# Reading a coefficient decay law from sampling noise

A selected CI calculation can leave behind a few summary numbers after its coefficients are gone. This guide recovers a decay law from such numbers. Stop at each **Predict** prompt and write down an answer before reading on.

## 1. One contribution per generator

Let $\Psi=\sum_{I=1}^{N}c_I|I\rangle$ be the normalised ground state in a selected space of $N$ determinants, with energy $E$ and $|c_1|\ge|c_2|\ge\dots$ The outer determinants $\alpha$ lie outside this space and couple to at least one $|I\rangle$. With the Epstein–Nesbet partition,

$$E_{\rm PT2}=\sum_\alpha\frac{|\langle\alpha|H|\Psi\rangle|^2}{E-H_{\alpha\alpha}} .$$

Assign each $\alpha$ to its first generator, the lowest $I$ with $\langle\alpha|H|I\rangle\neq0$. The whole term of $\alpha$, with the amplitudes from all generators, goes there. Each $\alpha$ is then counted once, and

$$E_{\rm PT2}=\sum_{I=1}^{N}e_I .$$

**Predict:** what sign does $e_I$ have if $E<H_{\alpha\alpha}$ for every outer $\alpha$?

Every numerator is non-negative and every denominator is negative, so $e_I\le0$. This condition on $E$ is a premise from here on. Write $w_I=-e_I\ge0$.

## 2. The noise of one draw

Draw $I$ with probability $p_I$, positive wherever $e_I\ne0$, and record $X=e_I/p_I$. The mean is $\sum_I p_I\,e_I/p_I=E_{\rm PT2}$, and

$$\operatorname{Var}X=\sum_I\frac{e_I^2}{p_I}-E_{\rm PT2}^2 .$$

**Predict:** which $p_I$ makes this vanish?

Put $p_I=w_I/\sum_J w_J$. The first term becomes $(\sum_J w_J)^2$, which equals $E_{\rm PT2}^2$ because all $e_I$ share one sign. The variance is zero.

Now compute the first $D$ contributions exactly and sample the other $n=N-D$ uniformly, $p_I=1/n$. With $T=\sum_{I>D}w_I$, a single draw has mean $-T$ and variance

$$\sigma^2=n\sum_{I>D}w_I^2-T^2 .$$

## 3. The model and the data

The toy set stands for a model cluster of a gate-oxide defect. Two assumptions define it: $e_I\propto c_I^2$ and $|c_I|\propto I^{-\gamma}$. Hence

$$w_I=A\,I^{-s},\qquad s=2\gamma>0 .$$

The unknowns are $\gamma$ and the amplitude $A$. Drawing with $p_I\propto c_I^2$ would give zero variance here, and the spread would say nothing about $\gamma$. Uniform draws leave a spread that does.

The following values were made for this exercise and rounded to 1 meV. The set has $N=$ 200 generators, of which $D=$ 8 are in the exact part, so $n=$ 192. The $e_I$ were stored in a table, and a test of the sampler drew from it independently, with replacement. The mean and the standard deviation come from two separate batches of 40000 draws each.

| Quantity | Value |
|---|---|
| exact part, $\sum_{I\le D}e_I$ | −963 meV |
| mean of the tail draws, $-T$ | −270 meV |
| standard deviation of one draw, $\sigma$ | 505 meV |
| standard error of $\sigma$, rounding included | 5.5 meV |

Hold the exact part back as a test.

## 4. Solving for the exponent

Define $P(s)=\sum_{I=D+1}^{N}I^{-s}$. The model gives

$$T=A\,P(s),\qquad \sigma^2=A^2\left[nP(2s)-P(s)^2\right].$$

**Predict:** which combination of $T$ and $\sigma$ is free of $A$?

The ratio $R=\sigma/T$ is, and it obeys

$$1+R^2=\frac{n\,P(2s)}{P(s)^2}.$$

Could two exponents give the same $R$? Let

$$L(s)=-\frac{P'(s)}{P(s)}=\frac{\sum_{I>D}I^{-s}\ln I}{\sum_{I>D}I^{-s}},$$

the mean of $\ln I$ over the tail with weights $I^{-s}$. Its derivative is minus the weighted variance of $\ln I$, so $L$ decreases. Therefore

$$\frac{d\ln(1+R^2)}{ds}=2\left[L(s)-L(2s)\right]>0 .$$

At $s=0$ the right side of the equation for $1+R^2$ is 1. For $s\to\infty$ the term $I=D+1$ dominates both sums and the right side tends to $n$. Each $R$ between 0 and $\sqrt{n-1}$ thus belongs to one exponent.

The step from the ratio $R$ to a single exponent is drawn here as the model's $R$ against $s$, with $N=$ 200 and $D=$ 8 held fixed. The curve rises throughout the plotted range, and it meets the ratio from the data just once, at the exponent solved for next.

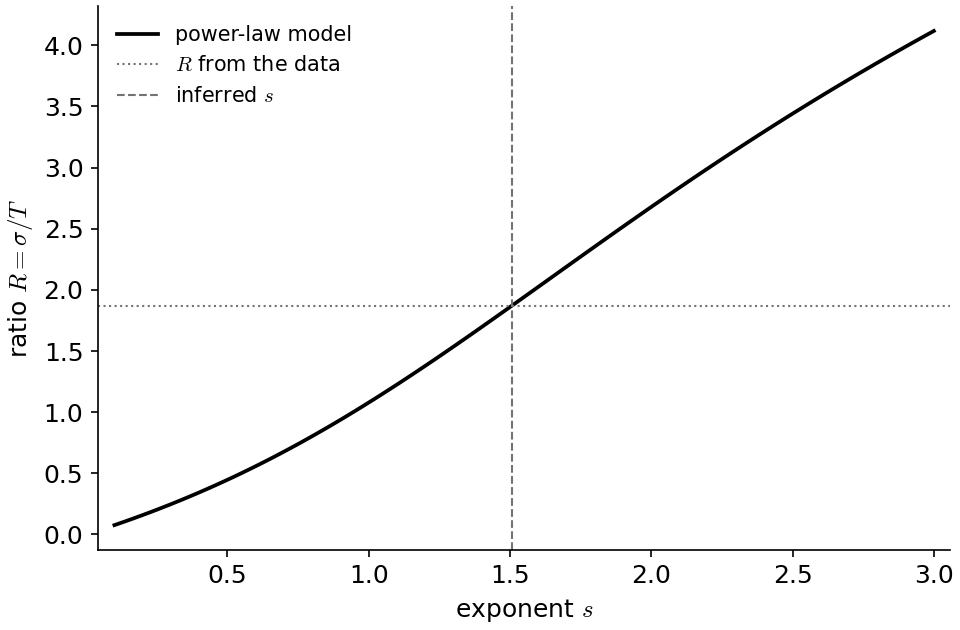

The data give $R=$ 1.870. Solving numerically yields $s=$ 1.506, and then

- $\gamma=s/2=$ 0.753,
- $A=T/P(s)=$ 507 meV.

## 5. How data errors carry through

The mean of $M$ independent draws has variance $\sigma^2/M$. Treat rounding to a step $r$ as an independent error, uniform over a width $r$, with variance $r^2/12$. Then

$$u_T=\sqrt{\frac{\sigma^2}{M}+\frac{r^2}{12}},$$

which is 2.54 meV. The errors of $T$ and $\sigma$ are independent because the batches are separate.

**Predict:** if $\sigma$ is read too high, does $\gamma$ come out too high or too low?

Too high, since $R$ rises with $s$. For small errors, differentiate the equation for $1+R^2$:

$$\frac{2R\,dR}{1+R^2}=2\left[L(s)-L(2s)\right]ds .$$

With $dR/R=d\sigma/\sigma-dT/T$ this becomes

$$ds=g\left(\frac{d\sigma}{\sigma}-\frac{dT}{T}\right),\qquad g=\frac{R^2}{(1+R^2)\,[L(s)-L(2s)]} .$$

Here $g=$ 1.14. Independent errors add in squares:

$$u_\gamma=\frac g2\sqrt{\left(\frac{u_\sigma}{\sigma}\right)^2+\left(\frac{u_T}{T}\right)^2} .$$

The amplitude follows from $\ln A=\ln T-\ln P(s)$:

$$\frac{dA}{A}=\frac{dT}{T}+L(s)\,ds=\left[1-gL(s)\right]\frac{dT}{T}+gL(s)\frac{d\sigma}{\sigma}.$$

The factor $gL(s)$ is 3.78, so a relative error in $\sigma$ reaches $A$ magnified by that factor. To first order in the data errors,

- $\gamma=$ 0.753 ± 0.008,
- $A=$ 507 ± 25 meV.

## 6. The value held back

The model predicts the magnitude of the exact part as $H=A\,Q(s)$, with $Q(s)=\sum_{I=1}^{D}I^{-s}$.

**Predict:** may the errors of $A$ and $s$ be combined here as if they were independent?

No. Both contain the same $dT$ and $d\sigma$. Return to the data errors first. With $L_Q=-Q'/Q$ and $\Delta=L(s)-L_Q(s)$,

$$\frac{dH}{H}=\frac{dT}{T}+\Delta\,ds=(1-g\Delta)\frac{dT}{T}+g\Delta\frac{d\sigma}{\sigma}.$$

The prediction is $H=$ 973 ± 39 meV. The recorded magnitude, 963 meV, lies within one standard uncertainty. The three values are consistent with one power law.

## 7. What the inferred set says about the hybrid method

Expanding the squares shows that

$$\sigma^2=\sum_{D<I<J\le N}(w_I-w_J)^2 .$$

**Predict:** what happens to $\sigma^2$ when one more generator moves to the exact part?

All pairs containing that generator disappear. For $s>0$ the $w_I$ are distinct, so $\sigma^2$ falls with each move and reaches zero at $D=N-1$.

Let each evaluation of an $e_I$ cost one unit of time, repeats included. Compare separate runs that spend half of an even time $t$ on the exact part and half on tail draws, so $D=M=t/2$. Their standard error is

$$\epsilon(t)=\sqrt{\frac{2\,\sigma^2_{D=t/2}}{t}} .$$

The factor $t^{-1/2}$ is multiplied by a falling $\sigma$. The error therefore falls faster than $t^{-1/2}$, and it vanishes at the finite time $t=2(N-1)$.

With the inferred $\gamma$ and $A$, $\epsilon$ is 179 meV at $t=$ 16.0 and 16.0 meV at $t=$ 64.0. Four times the cost divides the error by 11.1, where a $t^{-1/2}$ law would divide it by 2.

**A comb.** Return to $D=8$ and cut the tail into $B=8$ consecutive blocks of $m=$ 24.0 generators. Draw one position $j$ uniformly from $1,\dots,m$ and take the $j$-th generator in every block. The estimator

$$X_j=m\sum_{b=1}^{B}e_{b,j}$$

has mean $-T$.

**Predict:** what happens to its variance if a constant is added to all $e$ in one block?

Every $X_j$ shifts by the same amount, so the variance stays as it was. Differences between block means do not contribute: the between-stratum variance is gone. What remains is

$$\operatorname{Var}X_j=m\sum_{j=1}^{m}\Big(\sum_{b=1}^{B}e_{b,j}\Big)^2-T^2 .$$

For the inferred set its square root is 119 meV, against 179 meV for eight independent uniform draws.

## 8. Your turn

Infer $\gamma$ again, this time from $T$ and the recorded exact part $H$, without $\sigma$ as a source of the exponent. Is the solution unique, and is it tighter?

**Solution.** The amplitude cancels in $T/H=P(s)/Q(s)$. Its logarithmic derivative is $-\Delta$. Every $\ln I$ in the tail exceeds every $\ln I$ in the exact part, so $\Delta>0$ and the ratio decreases with $s$. At most one exponent fits. The error of $H$ is its rounding error, $u_H=r/\sqrt{12}$, and

$$u_\gamma=\frac{1}{2\Delta}\sqrt{\left(\frac{u_T}{T}\right)^2+\left(\frac{u_H}{H}\right)^2} .$$

The result is $\gamma=$ 0.7514 ± 0.0017. Its uncertainty is smaller than that of the first route by a factor of 4.8. For this data set, the exact part fixes the exponent more tightly than the sampling noise does.